\section*{Embedded repulsion: bond forces and the Cauchy pressure}

Write a tight-binding total energy as $E=E_{\mathrm{b}}+E_{\mathrm{rep}}$. Here $E_{\mathrm{b}}$ collects the band energy and every other term outside the repulsion, and the repulsion is
\begin{equation}
E_{\mathrm{rep}}=\sum_i f(x_i),\qquad x_i=\sum_{j\neq i}\phi(r_{ij}).
\label{eq:energy}
\end{equation}
The functions $f$ and $\phi$ are twice differentiable, $r_{ij}$ is the distance between atoms $i$ and $j$, and a prime is a derivative with respect to the function's own argument. The number $x_i$ measures how crowded atom $i$ is. A bond tension $T_{ij}$ is counted positive when it pulls its two atoms together; a negative tension is a thrust.

At each \textbf{Pause}, write down your prediction before you read on.

\subsection*{Problem 1. The force along a bond}

Find the force on atom $k$ that follows from Eq.~(\ref{eq:energy}), and write it as a sum over bonds.

\textbf{Pause.} Atom $k$ moves and all others stay. Which terms of $\sum_i f(x_i)$ change?

\textbf{Solution.} The term $f(x_k)$ changes, and so does $f(x_j)$ for each neighbour $j$, because $x_j$ contains $\phi(r_{kj})$. Let $\mathbf n_{kj}$ be the unit vector from $j$ to $k$, so that $\nabla_k r_{kj}=\mathbf n_{kj}$. Then
\begin{equation}
\nabla_k x_k=\sum_{j\neq k}\phi'(r_{kj})\,\mathbf n_{kj},\qquad
\nabla_k x_j=\phi'(r_{kj})\,\mathbf n_{kj}\quad(j\neq k).
\end{equation}
The chain rule weights the first gradient with $f'(x_k)$ and the second with $f'(x_j)$. With $\mathbf F_k=-\nabla_kE_{\mathrm{rep}}$,
\begin{equation}
\mathbf F_k=-\sum_{j\neq k}T_{kj}\,\mathbf n_{kj},\qquad
T_{kj}=\left[f'(x_k)+f'(x_j)\right]\phi'(r_{kj}).
\label{eq:tension}
\end{equation}
Since $T_{kj}=T_{jk}$ and $\mathbf n_{kj}=-\mathbf n_{jk}$, the two ends of a bond feel opposite forces, and the forces on an isolated cluster add up to zero. For $f'>0$ and $\phi'<0$ the tension is negative, so the bond pushes its atoms apart.

For the linear function $f(x)=cx$ the tension is $2c\,\phi'(r_{kj})$, which is the derivative of the pair potential $2c\,\phi$. For a curved $f$ the force still lies along the bond, but its strength depends on the crowding at both ends.

\textbf{Pause.} Atoms 1 and 2 keep their distance while a third atom approaches atom 2. For $f''>0$ and $\phi'<0$, does the thrust in bond 12 grow or shrink?

\subsection*{Problem 2. How a third atom changes the bond}

Three atoms form a triangle. Find the change of $T_{12}$ with $r_{23}$ at fixed $r_{12}$ and $r_{13}$. Then expand the energy of many atoms to second order in the changes of $x_i$.

\textbf{Solution.} The crowding of atom 1 is $x_1=\phi(r_{12})+\phi(r_{13})$, which stays fixed. The crowding of atom 2 is $x_2=\phi(r_{12})+\phi(r_{23})$. Equation~(\ref{eq:tension}) gives
\begin{equation}
\frac{\partial T_{12}}{\partial r_{23}}=f''(x_2)\,\phi'(r_{12})\,\phi'(r_{23}).
\label{eq:three}
\end{equation}
For $f''>0$ and $\phi'<0$ the right side is positive. A decrease of $r_{23}$ makes the negative $T_{12}$ more negative, so the thrust grows. For $f''<0$ it shrinks.

Now let all atoms start with the same crowding $x_0$, and let $x_i=x_0+\delta x_i$. To second order in $\delta x_i$,
\begin{equation}
\delta E_{\mathrm{rep}}=f'(x_0)\sum_i\delta x_i+\frac12 f''(x_0)\sum_i(\delta x_i)^2 .
\label{eq:expand}
\end{equation}
In the first sum each bond appears twice, once for each end. It is therefore the energy change of the pair potential
\begin{equation}
V(r)=2f'(x_0)\,\phi(r),
\end{equation}
with $f'(x_0)$ held constant. This is the pair-like part. The second sum is the embedding part, and it needs $\delta x_i$ to first order in the displacements.

\textbf{Pause.} A cubic crystal is stretched along one cube axis, and then sheared instead. In which case does $x$ change to first order in the strain?

\subsection*{Problem 3. Crowding in a strained cubic crystal}

Take a cubic crystal with one atom per primitive cell. Let $\mathbf R$ run over the vectors from an atom to its neighbours, with components $R_1,R_2,R_3$ along the cube axes. Find the first and second derivatives of $x$ with respect to a homogeneous strain.

\textbf{Solution.} A deformation matrix $D$ turns $\mathbf R$ into $D\mathbf R$. Use the Lagrangian strain $\eta=(D^{T}D-1)/2$, for which
\begin{equation}
r^2=R^2+2\sum_{\alpha\beta}\eta_{\alpha\beta}R_\alpha R_\beta .
\end{equation}
With the nine components treated as independent in the derivatives, at $\eta=0$,
\begin{equation}
\frac{\partial r}{\partial\eta_{\alpha\beta}}=\frac{R_\alpha R_\beta}{R},\qquad
\frac{\partial^2 r}{\partial\eta_{\alpha\beta}\,\partial\eta_{\gamma\delta}}=-\frac{R_\alpha R_\beta R_\gamma R_\delta}{R^3}.
\end{equation}
The first derivative of the crowding is then
\begin{equation}
\frac{\partial x}{\partial\eta_{\alpha\beta}}=\sum_{\mathbf R}\phi'(R)\frac{R_\alpha R_\beta}{R}=Y\,\delta_{\alpha\beta},\qquad
Y=\frac13\sum_{\mathbf R}R\,\phi'(R).
\label{eq:Y}
\end{equation}
Two symmetries give the last form. The threefold rotation about a body diagonal makes the sums with $R_1^2$, $R_2^2$ and $R_3^2$ equal, so each is one third of the sum with $R^2$. The twofold rotation about axis 1 reverses $R_2$ and $R_3$, so the sum with $R_1R_2$ equals its own negative and vanishes; the other mixed sums vanish likewise.

A stretch therefore changes $x$ to first order when $Y\neq0$, and a shear $\eta_{12}$ does not. The second derivative is
\begin{equation}
\frac{\partial^2 x}{\partial\eta_{\alpha\beta}\,\partial\eta_{\gamma\delta}}
=\sum_{\mathbf R}g(R)\frac{R_\alpha R_\beta R_\gamma R_\delta}{R^2},\qquad
g(R)=\phi''(R)-\frac{\phi'(R)}{R}.
\label{eq:second}
\end{equation}

\textbf{Pause.} Which of $C_{11}$, $C_{12}$ and $C_{44}$ can contain $f''$?

\subsection*{Problem 4. Elastic constants and the Cauchy pressure}

Define the repulsion's share of the elastic constants as the second derivative of its energy per atom with respect to $\eta$, divided by the volume per atom $\Omega$ of the unstrained crystal. Find the three cubic constants and $C_{12}-C_{44}$.

\textbf{Solution.} The repulsive energy per atom is $f(x)$. Its second derivative has two terms:
\begin{equation}
C^{\mathrm{rep}}_{\alpha\beta\gamma\delta}=\frac1\Omega\left[f'\,\frac{\partial^2x}{\partial\eta_{\alpha\beta}\,\partial\eta_{\gamma\delta}}+f''\,\frac{\partial x}{\partial\eta_{\alpha\beta}}\,\frac{\partial x}{\partial\eta_{\gamma\delta}}\right],
\end{equation}
with $f'$ and $f''$ taken at $x_0$. Define
\begin{equation}
M_4=\sum_{\mathbf R}g(R)\frac{R_1^4}{R^2},\qquad M_{22}=\sum_{\mathbf R}g(R)\frac{R_1^2R_2^2}{R^2}.
\end{equation}
Equations~(\ref{eq:Y}) and (\ref{eq:second}) then give
\begin{equation}
C_{11}^{\mathrm{rep}}=\frac{f'M_4+f''Y^2}{\Omega},\quad
C_{12}^{\mathrm{rep}}=\frac{f'M_{22}+f''Y^2}{\Omega},\quad
C_{44}^{\mathrm{rep}}=\frac{f'M_{22}}{\Omega}.
\label{eq:C}
\end{equation}
The pair-like parts of $C_{12}$ and $C_{44}$ are equal and cancel in the difference:
\begin{equation}
C_{12}^{\mathrm{rep}}-C_{44}^{\mathrm{rep}}=\Delta,\qquad \Delta=\frac{f''(x_0)\,Y^2}{\Omega}.
\label{eq:cauchy}
\end{equation}
For $Y\neq0$ this contribution to the Cauchy pressure $C_{12}-C_{44}$ has the sign of $f''$.

Two points connect this share with the constants of the whole crystal. First, a symmetric infinitesimal strain $\varepsilon$, with $D=1+\varepsilon$, gives $\eta=\varepsilon+\varepsilon^2/2$. The term $\varepsilon^2/2$ enters the second-order energy multiplied by the total stress. When the total stress is zero, the shares of $E_{\mathrm{b}}$ and $E_{\mathrm{rep}}$ add up to the ordinary elastic constants. Second, with one atom per primitive cell each atom remains a centre of inversion under homogeneous strain. The force on it vanishes, so the unrelaxed $C_{44}$ is also the relaxed one.

\textbf{Pause.} Two functions $f$ have the same slope at $x_0$ but different curvature. Do they give the same pressure, and which elastic moduli tell them apart?

\subsection*{Problem 5. What the curvature leaves alone}

Find the pressure $P$ of the repulsion. Express $\Delta$ through it, and find the shifts of $K=(C_{11}+2C_{12})/3$ and $C'=(C_{11}-C_{12})/2$.

\textbf{Solution.} Scale all distances by $z$. The energy per atom has the derivative $f'\sum_{\mathbf R} R\,\phi'(R)=3f'Y$ at $z=1$, and the volume $\Omega z^3$ has the derivative $3\Omega$. Hence
\begin{equation}
P=-\frac{f'(x_0)\,Y}{\Omega},\qquad
\Delta=\Omega P^2\,\frac{f''(x_0)}{[f'(x_0)]^2}\quad(f'\neq0).
\label{eq:pressure}
\end{equation}
The pressure depends on the slope and not on the curvature. The curvature adds $\Delta$ to both $C_{11}$ and $C_{12}$, so $K$ shifts by $\Delta$, while $C'$ and $C_{44}$ do not shift. A change of $f''$ at fixed $f'$ therefore keeps a stress-free crystal stress-free. It changes the bulk modulus $K$ and the Cauchy pressure by the same amount.

\textbf{Pause.} In a metal film with a convex $f$, is the thrust between the first two atomic layers stronger or weaker than in the bulk?

\subsection*{Problem 6. Bond thrusts in a model of bcc Mo}

Model bcc Mo with an assumed lattice parameter $a=3.15$~\AA. Near the first two neighbour distances, $r_1=\sqrt3\,a/2$ and $r_2=a$, let
\begin{equation}
\phi(r)=e^{-(r-r_1)/\lambda},\qquad f(x)=c_1x+\frac12c_2x^2,
\end{equation}
with assumed parameters $\lambda=0.4$~\AA, $c_1=0.2$~eV and $c_2=5$~meV. Between the second and third shells $\phi$ goes smoothly to zero. Compare the nearest-neighbour thrust in the bulk with that between the first two layers of an ideally cut (001) surface, all atoms being at bulk positions.

\textbf{Solution.} A bulk atom has 8 first and 6 second neighbours. With $\phi_2=\phi(r_2)=0.348$,
\begin{equation}
x_0=8+6\phi_2=10.1,\qquad f'(x_0)=c_1+c_2x_0=0.250\ \mathrm{eV}.
\end{equation}
The cut removes 4 first neighbours and 1 second neighbour of a surface atom. An atom in the next layer loses 1 second neighbour. The crowdings are
\begin{equation}
x_{\mathrm s}=4+5\phi_2=5.74,\qquad x_{\mathrm t}=8+5\phi_2=9.74.
\end{equation}
Since $\phi'(r_1)=-1/\lambda$, Eq.~(\ref{eq:tension}) gives the thrusts
\begin{equation}
-T_{\mathrm{bulk}}=\frac{2f'(x_0)}{\lambda}=1.25\ \mathrm{eV/}\mbox{\AA},\qquad
-T_{\mathrm{surf}}=\frac{f'(x_{\mathrm s})+f'(x_{\mathrm t})}{\lambda}=1.19\ \mathrm{eV/}\mbox{\AA}.
\end{equation}
The surface bond pushes less, by $c_2(4+2\phi_2)/\lambda=0.0587$~eV/\AA, although its length is the same. The sign follows from $c_2>0$: fewer neighbours mean a smaller slope $f'$.

\textbf{Pause.} The same $c_2$ now acts on the elastic constants. Which entries of a table for $C_{11}$, $C_{12}$ and $C_{44}$ will it fill, and with what sign?

\subsection*{Problem 7. The Cauchy pressure of the Mo model}

Compute the repulsion's elastic constants in this model. Let the whole model be stress-free at $a$ and fitted to the compiled room-temperature values $C_{11}=463.7$~GPa and $C_{12}=157.8$~GPa (listed by D. N. Blaschke). Find what $E_{\mathrm b}$ must supply. Then assume that the share of $E_{\mathrm b}$ obeys $C_{12}^{\mathrm b}=C_{44}^{\mathrm b}$, and find the model's $C_{44}$ for both signs of the curvature.

\textbf{Solution.} The first shell consists of the vectors $(\pm a/2,\pm a/2,\pm a/2)$ and the second of $\pm a$ along each cube axis. With $g_n=g(r_n)$ the sums are
\begin{equation}
M_4=\frac{2a^2}{3}g_1+2a^2g_2,\qquad M_{22}=\frac{2a^2}{3}g_1,\qquad
Y=-\frac{8r_1+6a\phi_2}{3\lambda},
\end{equation}
where
\begin{equation}
g_1=\frac1{\lambda^2}+\frac1{\lambda r_1},\qquad
g_2=\phi_2\left(\frac1{\lambda^2}+\frac1{\lambda a}\right),\qquad \Omega=\frac{a^3}{2}.
\end{equation}
They give $Y=-23.7$ and a repulsive pressure $P=60.8$~GPa, which $E_{\mathrm b}$ must balance with the opposite pressure. With $f''=c_2$, Eq.~(\ref{eq:C}) gives, in GPa:

\begin{center}
\begin{tabular}{lccc}
 & pair-like part & embedding part & sum \\
\hline
$C_{11}^{\mathrm{rep}}$ & 247 & 28.7 & 275 \\
$C_{12}^{\mathrm{rep}}$ & 122 & 28.7 & 150 \\
$C_{44}^{\mathrm{rep}}$ & 122 & 0 & 122 \\
\end{tabular}
\end{center}

The embedding part is $\Delta=28.7$~GPa. To reach the fitted values, $E_{\mathrm b}$ must supply
\begin{equation}
C_{11}^{\mathrm b}=188\ \mathrm{GPa},\qquad
C_{12}^{\mathrm b}=7.36\ \mathrm{GPa}.
\end{equation}
The fitted bulk modulus is $K=260$~GPa, of which the embedding part provides 11.1\,\%. The fitted $C'=153$~GPa receives nothing from it.

Under the assumption $C_{12}^{\mathrm b}=C_{44}^{\mathrm b}$, the Cauchy pressure of the whole model is $\Delta$, so
\begin{equation}
C_{44}=C_{12}-\Delta=129\ \mathrm{GPa}.
\end{equation}

\textbf{Pause.} Reverse the curvature and keep the slope at $x_0$. Where does $C_{44}$ go if $C_{11}$ and $C_{12}$ are fitted again under the same assumption?

Replace $c_2$ by $-c_2$ and $c_1$ by $c_1+2c_2x_0=0.301$~eV. The slope at $x_0$ is then unchanged, and by Eq.~(\ref{eq:pressure}) so is the repulsive pressure. The embedding part becomes $-\Delta$, and the refitted model has
\begin{equation}
C_{44}=C_{12}+\Delta=187\ \mathrm{GPa}.
\end{equation}
The repulsion's own $C_{44}^{\mathrm{rep}}$ is the same in both cases. The fitted $C_{44}$ moves because $E_{\mathrm b}$ must supply $2\Delta$ more of $C_{12}$ after the reversal, and the assumption ties $C_{44}^{\mathrm b}$ to it. The Cauchy pressure of the model changes from $\Delta$ to $-\Delta$, with the sign of $f''$.

While $C_{44}^{\mathrm{rep}}$ stays constant, $C_{11}^{\mathrm{rep}}$ and $C_{12}^{\mathrm{rep}}$ rise together with the curvature $f''(x_0)$, and $C_{12}^{\mathrm{rep}}$ crosses $C_{44}^{\mathrm{rep}}$ at zero curvature. The three constants are plotted at the fixed slope $f'(x_0)=0.250$~eV, with $a=3.15$~\AA{} and $\lambda=0.4$~\AA; the two ends of the curvature axis are the two models compared above.

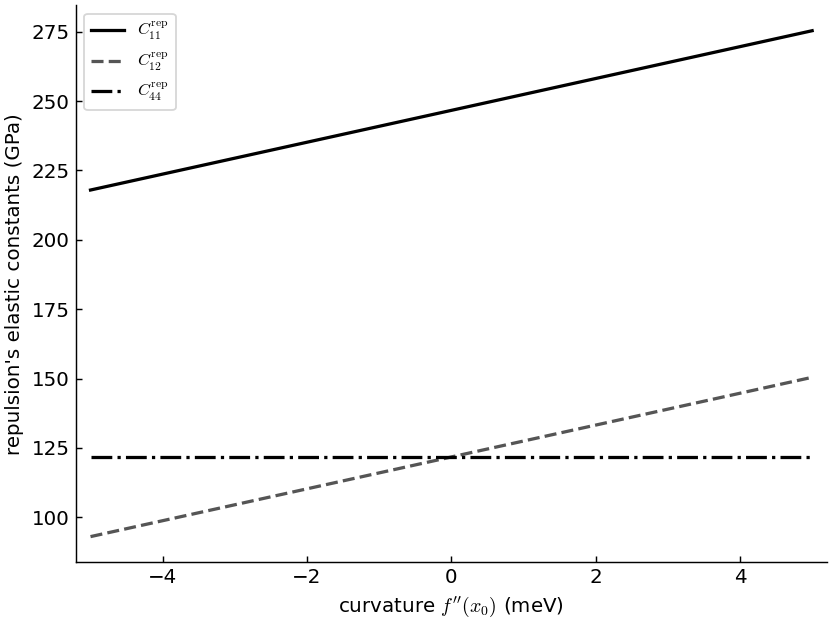

